## Layer viscosity contrast in sheared lamellae

**Problem.** A lamellar block copolymer film of thickness $h$ lies between a fixed substrate and an elastomer pad that drags its upper face sideways. The layers have viscosities $\eta_A$ and $\eta_B$, and A fills the volume fraction $f$, with $0<f<1$.

1. Find the effective shear viscosity when the layer normal lies along the velocity gradient.
2. Find it when the layer normal lies along the vorticity.
3. Find the difference of the two viscosities, its sign, and the composition at which it is greatest.
4. Compare the pad velocities and the dissipated powers.
5. Evaluate the results for a shear stress of 10 kPa.

## Premises and conventions

The $x$ axis points along the flow, the $y$ axis along the velocity gradient and the $z$ axis along the vorticity direction. The substrate is the plane $y=0$ and the pad face is the plane $y=h$. Two orientations are treated:

- **Parallel** ($\parallel$): the layer normal is along $y$, so the layers lie flat in the film.
- **Perpendicular** ($\perp$): the layer normal is along $z$, so the layers stand upright and run along the flow.

The premises are these.

1. Each layer is an incompressible Newtonian liquid of constant positive viscosity, with stress
$$\sigma_{ij}=-p\,\delta_{ij}+\eta\left(\partial_i v_j+\partial_j v_i\right).$$
2. The interfaces are sharp, flat and massless, and their tension is uniform. Such a tension exerts no net force on a flat interface element, so the traction is continuous across each interface.
3. Adhesion is perfect: the velocity is continuous at each interface, and there is no slip at the substrate or at the pad.
4. The pad face stays flat. The strain of the pad is steady, so all points of its face share one velocity $U>0$ along $x$.
5. The film is unbounded in $x$ and $z$. The flow is steady and has the form $\mathbf v=u(y,z)\,\hat{\mathbf x}$, with period $L$ in $z$. In the perpendicular orientation $L$ is the lamellar period; in the parallel orientation it is any chosen length.
6. There is no body force and no pressure gradient along $x$.

Let $\tau$ be the shear stress $\sigma_{xy}$ at the pad face, averaged over that face. The effective viscosity is defined by
$$\eta_{\rm eff}=\frac{\tau}{U/h}=\frac{\tau h}{U}.$$

## Preliminary step: the equation for the velocity

**Continuity and inertia.** Since $u$ does not depend on $x$, $\nabla\cdot\mathbf v=\partial_x u=0$, and incompressibility is satisfied. The flow is steady, and its convective acceleration is $u\,\partial_x u\,\hat{\mathbf x}=0$. The momentum balance therefore reduces to $\partial_j\sigma_{ij}=0$ without neglect of any inertial term.

**Stress components.** The form of the velocity gives
$$\sigma_{xy}=\eta\,\partial_y u,\qquad \sigma_{xz}=\eta\,\partial_z u,\qquad \sigma_{yz}=0,\qquad \sigma_{xx}=\sigma_{yy}=\sigma_{zz}=-p.$$

**Momentum balance.** The $y$ and $z$ components give $\partial_y p=\partial_z p=0$ inside each layer. With premise 6, $p$ is uniform in each layer, and continuity of the normal traction makes it the same in all layers. The $x$ component gives, inside each layer,
$$\partial_y(\eta\,\partial_y u)+\partial_z(\eta\,\partial_z u)=0. \tag{1}$$

**Conditions on $u$.** At an interface with unit normal $\mathbf n$,
$$u\ \text{ and }\ \eta\,\mathbf n\cdot\nabla u\ \text{ are continuous}, \tag{2}$$
and at the two faces
$$u(0,z)=0,\qquad u(h,z)=U. \tag{3}$$

In both orientations the interfaces contain the $x$ direction. The velocity is tangential to them, so the flow leaves each interface in its plane.

**Uniqueness.** Let $w$ be the difference of two solutions of (1)–(3). Then $w$ satisfies (1) and (2) and vanishes at $y=0$ and $y=h$. Multiply (1), written for $w$, by $w$ and integrate over each layer region in the cell $0<y<h$, $0<z<L$. The divergence theorem gives, after summation over the regions,
$$\int_0^L\!\!\int_0^h \eta\,|\nabla w|^2\,dy\,dz=\sum_{\text{regions}}\oint w\,\eta\,\mathbf n\cdot\nabla w\,ds .$$

The right-hand side vanishes for three reasons:

- At an interface, $w$ and the flux $\eta\,\mathbf n\cdot\nabla w$ are continuous, while the outward normals of the two neighbours are opposite. Their contributions cancel.
- At $y=0$ and $y=h$, $w=0$.
- At $z=0$ and $z=L$, periodicity makes the contributions cancel.

Since $\eta>0$, it follows that $\nabla w=0$ in each region. Continuity makes $w$ one constant, and its value at the substrate makes that constant zero. A velocity field that satisfies (1)–(3) is therefore the solution within the stated class of flows.

## Solution 1: layer normal along the velocity gradient

Here $\eta=\eta(y)$. Take $u=u(y)$. Equation (1) becomes
$$\frac{d}{dy}\left(\eta\frac{du}{dy}\right)=0,$$
so the shear stress is constant inside each layer. Condition (2), with $\mathbf n=\hat{\mathbf y}$, makes it continuous from layer to layer. The whole film thus carries one shear stress, equal to its value $\tau$ at the pad:
$$\eta\frac{du}{dy}=\tau .$$

The local shear rates are
$$\dot\gamma_A=\frac{\tau}{\eta_A},\qquad \dot\gamma_B=\frac{\tau}{\eta_B}. \tag{4}$$

The velocity is continuous, so the velocity increments of the layers add up to $U$. The A layers have total thickness $fh$ and the B layers have total thickness $(1-f)h$. Hence
$$U=\int_0^h\frac{\tau}{\eta(y)}\,dy=\tau h\left(\frac{f}{\eta_A}+\frac{1-f}{\eta_B}\right).$$

This sum does not depend on the order or the number of the layers. The relation fixes $\tau$ for a given $U$, and the resulting field satisfies (1)–(3). With $\eta_\parallel=\tau h/U$,
$$\boxed{\frac1{\eta_\parallel}=\frac f{\eta_A}+\frac{1-f}{\eta_B},\qquad \eta_\parallel=\frac{\eta_A\eta_B}{f\eta_B+(1-f)\eta_A}} \tag{5}$$

This is the harmonic mean weighted by volume fraction.

## Solution 2: layer normal along the vorticity

Here $\eta=\eta(z)$. Consider the linear profile
$$u=\frac{U}{h}\,y .$$

It satisfies each condition:

- In each layer, $\partial_y(\eta\,\partial_y u)=\eta\,\partial_y^2u=0$ and $\partial_z u=0$, so (1) holds.
- The profile is the same in all layers, so $u$ is continuous. The interfacial normal is $\hat{\mathbf z}$, and $\eta\,\partial_z u=0$ on both sides, so (2) holds.
- The values at the two faces are $0$ and $U$, so (3) holds.

By the uniqueness result this is the required flow. All layers have the shear rate $U/h$, and their shear stresses are
$$\tau_A=\eta_A\frac Uh,\qquad \tau_B=\eta_B\frac Uh. \tag{6}$$

The jump in $\sigma_{xy}$ between neighbouring layers is compatible with the balance of forces: the traction on an interface of normal $\hat{\mathbf z}$ has the components $\sigma_{xz}$, $\sigma_{yz}$ and $\sigma_{zz}$, and does not contain $\sigma_{xy}$.

Over one period, A covers the fraction $f$ of the pad face and B covers $1-f$. The mean stress is
$$\tau=\frac1L\int_0^L\eta(z)\frac Uh\,dz=\left[f\eta_A+(1-f)\eta_B\right]\frac Uh .$$

Therefore
$$\boxed{\eta_\perp=f\eta_A+(1-f)\eta_B} \tag{7}$$

This is the arithmetic mean weighted by volume fraction.

## Solution 3: the viscosity contrast

**Difference.** Write $D=f\eta_B+(1-f)\eta_A$, which is positive. From (5) and (7),
$$\eta_\perp-\eta_\parallel=\frac{[f\eta_A+(1-f)\eta_B]\,[f\eta_B+(1-f)\eta_A]-\eta_A\eta_B}{D}.$$

The product in the numerator expands to
$$f(1-f)(\eta_A^2+\eta_B^2)+\left[f^2+(1-f)^2\right]\eta_A\eta_B .$$

Since $f^2+(1-f)^2-1=-2f(1-f)$, subtraction of $\eta_A\eta_B$ leaves
$$f(1-f)\left(\eta_A^2+\eta_B^2-2\eta_A\eta_B\right)=f(1-f)(\eta_A-\eta_B)^2 .$$

The result is
$$\boxed{\eta_\perp-\eta_\parallel=\frac{f(1-f)(\eta_A-\eta_B)^2}{f\eta_B+(1-f)\eta_A}} \tag{8}$$

**Sign.** For $0<f<1$ the right-hand side is positive if $\eta_A\ne\eta_B$ and zero if $\eta_A=\eta_B$. Exchange of the labels A and B together with $f\leftrightarrow1-f$ leaves it unchanged.

**Ratio.** Division of (8) by $\eta_\parallel=\eta_A\eta_B/D$ gives
$$\frac{\eta_\perp}{\eta_\parallel}=1+f(1-f)\frac{(\eta_A-\eta_B)^2}{\eta_A\eta_B}. \tag{9}$$

At fixed unequal viscosities this ratio is greatest where $f(1-f)$ is greatest, at $f=1/2$.

**Composition of greatest difference.** The denominator of (8) depends on $f$, so the difference has its maximum elsewhere. Put $a=\sqrt{\eta_A}$ and $b=\sqrt{\eta_B}$, so that $D=fb^2+(1-f)a^2$. Then
$$(a-b)^2-(\eta_\perp-\eta_\parallel)=\frac{(a-b)^2}{D}\left[fb^2+(1-f)a^2-f(1-f)(a+b)^2\right].$$

Collect the bracket in powers of $f$. The coefficient of $f^2$ is $(a+b)^2$, the coefficient of $f$ is $b^2-a^2-(a+b)^2=-2a(a+b)$, and the constant term is $a^2$. The bracket is a perfect square:
$$(a-b)^2-(\eta_\perp-\eta_\parallel)=\frac{(a-b)^2\left[f(a+b)-a\right]^2}{D}\ge0 .$$

For $\eta_A\neq\eta_B$ equality holds at one composition, and there the difference takes its greatest value:
$$f^*=\frac{\sqrt{\eta_A}}{\sqrt{\eta_A}+\sqrt{\eta_B}},\qquad (\eta_\perp-\eta_\parallel)_{\max}=\left(\sqrt{\eta_A}-\sqrt{\eta_B}\right)^2 . \tag{10}$$

Since $f^*>1/2$ when $\eta_A>\eta_B$, the greatest difference occurs with the more viscous component in the majority.

## Solution 4: pad velocity and dissipated power

**Equal mean stress.** The definition of the effective viscosity gives $U=\tau h/\eta_{\rm eff}$, so
$$\frac{U_\parallel}{U_\perp}=\frac{\eta_\perp}{\eta_\parallel}\ge1 .$$

At equal stress and unequal layer viscosities, the pad moves faster over the parallel film.

**Power per area.** The viscous dissipation per volume is $\eta|\nabla u|^2$. In the parallel film, integration over the thickness with (4) gives
$$P_\parallel=fh\,\eta_A\left(\frac{\tau}{\eta_A}\right)^2+(1-f)h\,\eta_B\left(\frac{\tau}{\eta_B}\right)^2=\frac{\tau^2h}{\eta_\parallel}=\tau U_\parallel .$$

In the perpendicular film, integration over the thickness and averaging over one period give
$$P_\perp=h\left[f\eta_A+(1-f)\eta_B\right]\left(\frac{U_\perp}{h}\right)^2=\frac{\eta_\perp U_\perp^2}{h}=\tau U_\perp .$$

In both cases the dissipated power equals the power supplied by the pad. The comparison depends on what is held fixed:

- At equal stress, $P=\tau^2h/\eta_{\rm eff}$, and the parallel film dissipates more when $\eta_A\ne\eta_B$.
- At equal pad velocity, $P=\eta_{\rm eff}U^2/h$, and the perpendicular film dissipates more when $\eta_A\ne\eta_B$.

## Solution 5: film under an elastomer pad

The pad applies a mean shear stress of 10 kPa to a model film of thickness 100 nm. The assumed layer parameters are $f=$ 0.4, $\eta_A=$ 200 kPa s and $\eta_B=$ 50 kPa s. The numbers below belong to this model.

**Viscosities.** Equation (5) gives $\eta_\parallel=$ 71.4 kPa s, and equation (7) gives $\eta_\perp=$ 110 kPa s. Equation (8) gives the difference directly as 38.6 kPa s, which agrees with the subtraction of the two means. The ratio is $\eta_\perp/\eta_\parallel=$ 1.54.

**Motion and power at the same mean stress.**

| Quantity | Parallel | Perpendicular |
|---|---:|---:|
| Mean shear rate $U/h$ (1/s) | 0.140 | 0.0909 |
| Pad velocity $U$ (nm/s) | 14 | 9.09 |
| Shear rate in A (1/s) | 0.0500 | 0.0909 |
| Shear rate in B (1/s) | 0.200 | 0.0909 |
| Shear stress in A (kPa) | 10 | 18.2 |
| Shear stress in B (kPa) | 10 | 4.55 |
| Dissipated power per area (W/m²) | 1.40 × 10⁻⁴ | 9.09 × 10⁻⁵ |

In the parallel column the stress is common and the rates average to $U_\parallel/h$ with weights $f$ and $1-f$. In the perpendicular column the rate is common and the stresses average to the applied value with the same weights.

**Composition of greatest difference.** For the same two layer viscosities, equation (10) gives $f^*=$ 0.667 and a greatest difference of 50 kPa s.

The two effective viscosities meet at $f=0$ and $f=1$, and between these limits $\eta_\perp$ lies above $\eta_\parallel$, with the widest gap at $f^*$, on the A-rich side. The curves show both viscosities and their difference against $f$, with $\eta_A=$ 200 kPa s and $\eta_B=$ 50 kPa s held fixed.

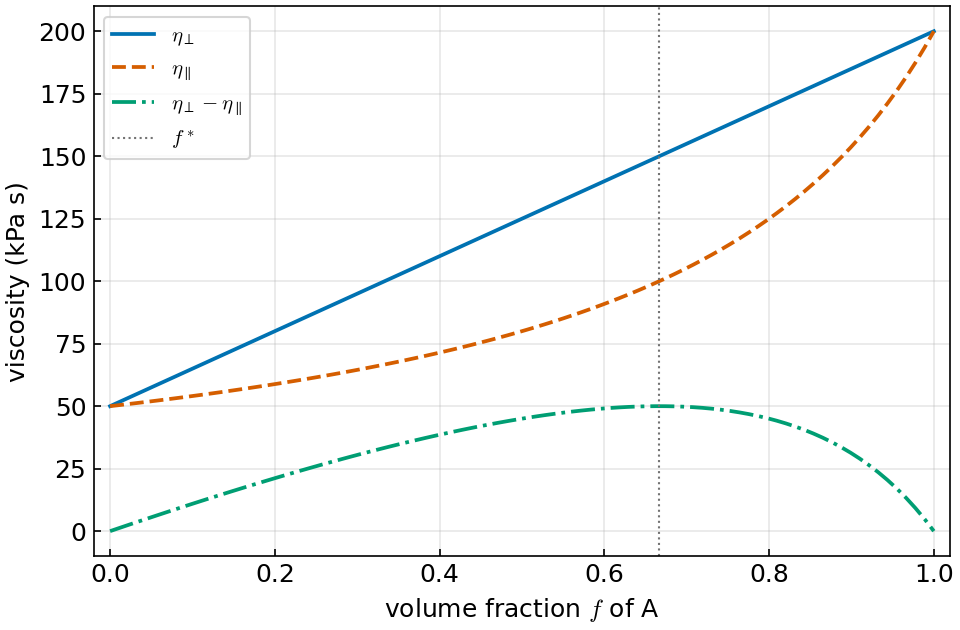

**Final result.** At 10 kPa the pad moves at 14 nm/s over the parallel film and at 9.09 nm/s over the perpendicular film; the viscosity contrast is $\eta_\perp-\eta_\parallel=$ 38.6 kPa s.